# Aluminium in silicon under nitridation: how bounds on the interstitial fraction respond

## Problem

A buried aluminium profile in silicon has an initial standard deviation of 200 nm. Two pieces are annealed for the same time at 1100 °C. The final standard deviation is 1000 nm in an inert ambient and 550 nm under nitridation. These widths are made-up readings for the exercise.

Nitridation is taken to inject vacancies. The interstitial concentration is not measured, and recombination equilibrium is not assumed.

Find the bound on the interstitial fraction $f_I$. Then predict the sign and size of the response to each change, made separately from the base case:

- **A.** The nitriding ambient is altered, and the final width becomes 500 nm.
- **B.** The reading stays the same, but the vacancy supersaturation is known to be at least 2.
- **C.** Both anneals last twice as long, at unchanged supersaturations.
- **D.** The nitriding ambient is replaced by one that injects interstitials. Predict the final width.
- **E.** The reading stays the same, but interstitials and vacancies are in recombination equilibrium.

## Premises and base case

Let $C_I$ and $C_V$ be the interstitial and vacancy concentrations. An asterisk marks the inert anneal, in which both have their equilibrium values. Define

$$s_I=\frac{C_I}{C_I^*},\qquad s_V=\frac{C_V}{C_V^*},\qquad f_I=\frac{D_I^*}{D^*},\qquad D^*=D_I^*+D_V^*.$$

Aluminium diffuses through these two channels, and each contribution to its diffusivity is proportional to the concentration of its defect. Hence $D=D_I^*s_I+D_V^*s_V$, and division by $D^*$ gives

$$r\equiv\frac{D}{D^*}=f_Is_I+(1-f_I)s_V,\qquad s_I,s_V\ge0,\quad 0\le f_I\le1.$$

The supersaturations are uniform across the profile and constant during the anneal. The profile stays clear of the surfaces. Multiplying the diffusion equation by $x^2$, with $x$ measured from the profile's centre, and integrating by parts twice then gives

$$\sigma^2=\sigma_0^2+2Dt,\qquad r=\frac{\sigma_N^2-\sigma_0^2}{\sigma_*^2-\sigma_0^2}.$$

Here $\sigma_0$, $\sigma_*$ and $\sigma_N$ are the initial, inert and nitrided widths. The readings give $r=$ 0.273.

**Vacancy injection, $s_V\ge1$.** The interstitial term cannot be negative, so

$$r\ge(1-f_I)s_V\ge1-f_I\quad\Rightarrow\quad \boxed{f_I\ge1-r}.$$

**Interstitial injection, $s_I\ge1$.** The vacancy term cannot be negative, so

$$r\ge f_Is_I\ge f_I\quad\Rightarrow\quad \boxed{f_I\le r}.$$

Each bound restricts $f_I$ when its own $r$ is below 1. For the nitrided piece, $f_I\ge$ 0.727.

The premises permit no stronger lower bound. For any $f_I$ from $1-r$ to 1, the choice $s_V=1$, $s_I=(r-1+f_I)/f_I\ge0$ reproduces the reading.

The fraction $f_I$ belongs to the inert state at the anneal temperature. In A, B, C and E the response is therefore a change in what can be concluded about $f_I$, not a change in $f_I$ itself.

## A. Stronger retardation

**Reasoning.** Vacancy injection cannot reduce the vacancy contribution. A smaller total therefore leaves less room for a vacancy share, and the lower bound rises. Since the bound is $1-r$, it rises by as much as $r$ falls.

**Calculation.** The new ratio is 0.219, so

$$f_I\ge1-r_A,$$

which is 0.781. The bound rises by 0.0547.

## B. A known minimum vacancy supersaturation

**Reasoning.** If every unit of vacancy share contributes more to $D$, a smaller share suffices to use up the same measured total. The lower bound must rise.

**Calculation.** Let $s_V\ge m$ with $m=$ 2. Then $r\ge(1-f_I)m$, and

$$f_I\ge1-\frac rm.$$

The bound becomes 0.863. Its rise is $r(1-1/m)$, or 0.137.

## C. Twice the anneal time

**Reasoning.** Both profiles broaden further, but their gains in variance grow by the same factor. The ratio $r$ and the bound stay the same.

**Calculation.** With doubled gains,

$$r_C=\frac{2(\sigma_N^2-\sigma_0^2)}{2(\sigma_*^2-\sigma_0^2)}=r.$$

The inert width becomes 1400 nm and the nitrided width 752 nm. The bound remains 0.727.

## D. Interstitial injection instead of nitridation

**Reasoning.** Nitridation has already shown that the interstitial share is at least $1-r$. Interstitial injection cannot reduce the contribution of that share. The new diffusivity ratio therefore has a floor, even if all vacancies disappear. Because $r<1/2$ here, this floor lies above the nitrided ratio, and the profile must end wider than under nitridation.

**Calculation.** Temperature and time are unchanged, so $f_I$ and $D^*t$ are unchanged. Let $r'$ be the new ratio. The two boxed bounds combine to

$$1-r\le f_I\le r'.$$

Thus $r'$ is at least 0.727, and the final width obeys

$$\sigma'\ge\sqrt{\sigma_0^2+(1-r)(\sigma_*^2-\sigma_0^2)}.$$

This minimum is 859 nm, which exceeds the nitrided width by 309 nm.

The condition $s_I\ge1$ alone does not guarantee enhancement over the inert anneal. Since $r'\ge(1-r)s_I$, enhancement is guaranteed once $s_I>1/(1-r)$, which is 1.38.

## E. Recombination equilibrium

**Reasoning.** The weakest case behind the base bound is $s_V=1$ with $s_I=0$. Recombination equilibrium requires $s_Is_V=1$ and forbids this pair. Suppressing interstitials now raises the vacancy concentration, which enlarges the vacancy contribution. The same small $r$ then requires a smaller vacancy share, so the lower bound on $f_I$ rises.

**Calculation.** Put $s_V=s$ and $s_I=1/s$. The value $s=1$ would give $r=1$, so the reading requires $s>1$. Solving the balance for $f_I$ gives

$$f_I=\frac{s(s-r)}{s^2-1},\qquad \frac{df_I}{ds}=\frac{rs^2-2s+r}{(s^2-1)^2}.$$

The numerator of the derivative has roots $(1\pm\sqrt{1-r^2})/r$. Their product is 1, so one root lies above 1. There the derivative changes from negative to positive, which marks the minimum for $s>1$:

$$s_{\min}=\frac{1+\sqrt{1-r^2}}r,\qquad f_I\ge\frac{1+\sqrt{1-r^2}}2.$$

The minimum lies at $s_V=$ 7.17, and the bound becomes 0.981. It rises by 0.254. This gain comes from the added equilibrium condition, since the reading is the same.

## Summary of responses

| Change | Predicted response | Result |
|---|---|---|
| Base case | — | $f_I\ge$ 0.727 |
| A. Stronger retardation | Lower bound rises | $f_I\ge$ 0.781 |
| B. Known minimum of $s_V$ | Lower bound rises | $f_I\ge$ 0.863 |
| C. Doubled time | No change in bound | $f_I\ge$ 0.727 |
| D. Interstitial injection | Wider than under nitridation | $\sigma'\ge$ 859 nm |
| E. Recombination equilibrium | Lower bound rises | $f_I\ge$ 0.981 |

For these data, the lower bound rises most in E, less in B and least in A.

At small $r$, the lower bound for recombination equilibrium stays close to 1, while the other two fall linearly from the start. The curves show the three bounds on $f_I$ against the diffusivity ratio under vacancy injection, with $m=$ 2 held fixed in B. The points mark the results for the readings: A lies on the same line as the base case, at a smaller $r$, whereas B and E lie directly above the base case.

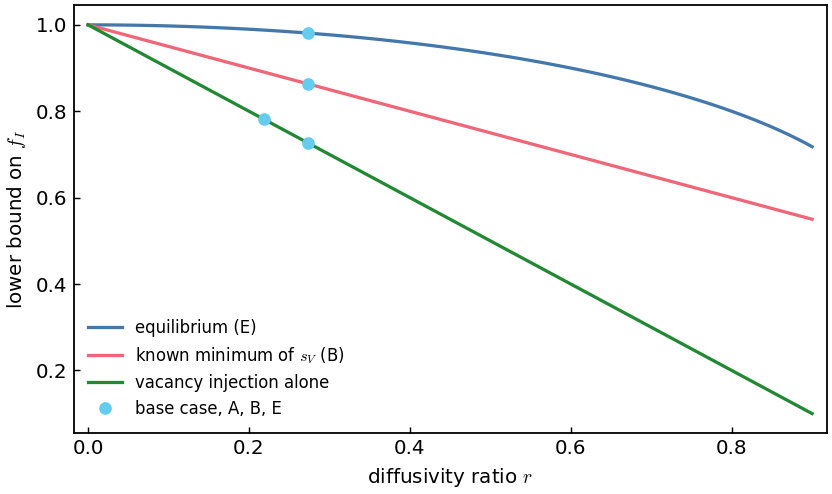

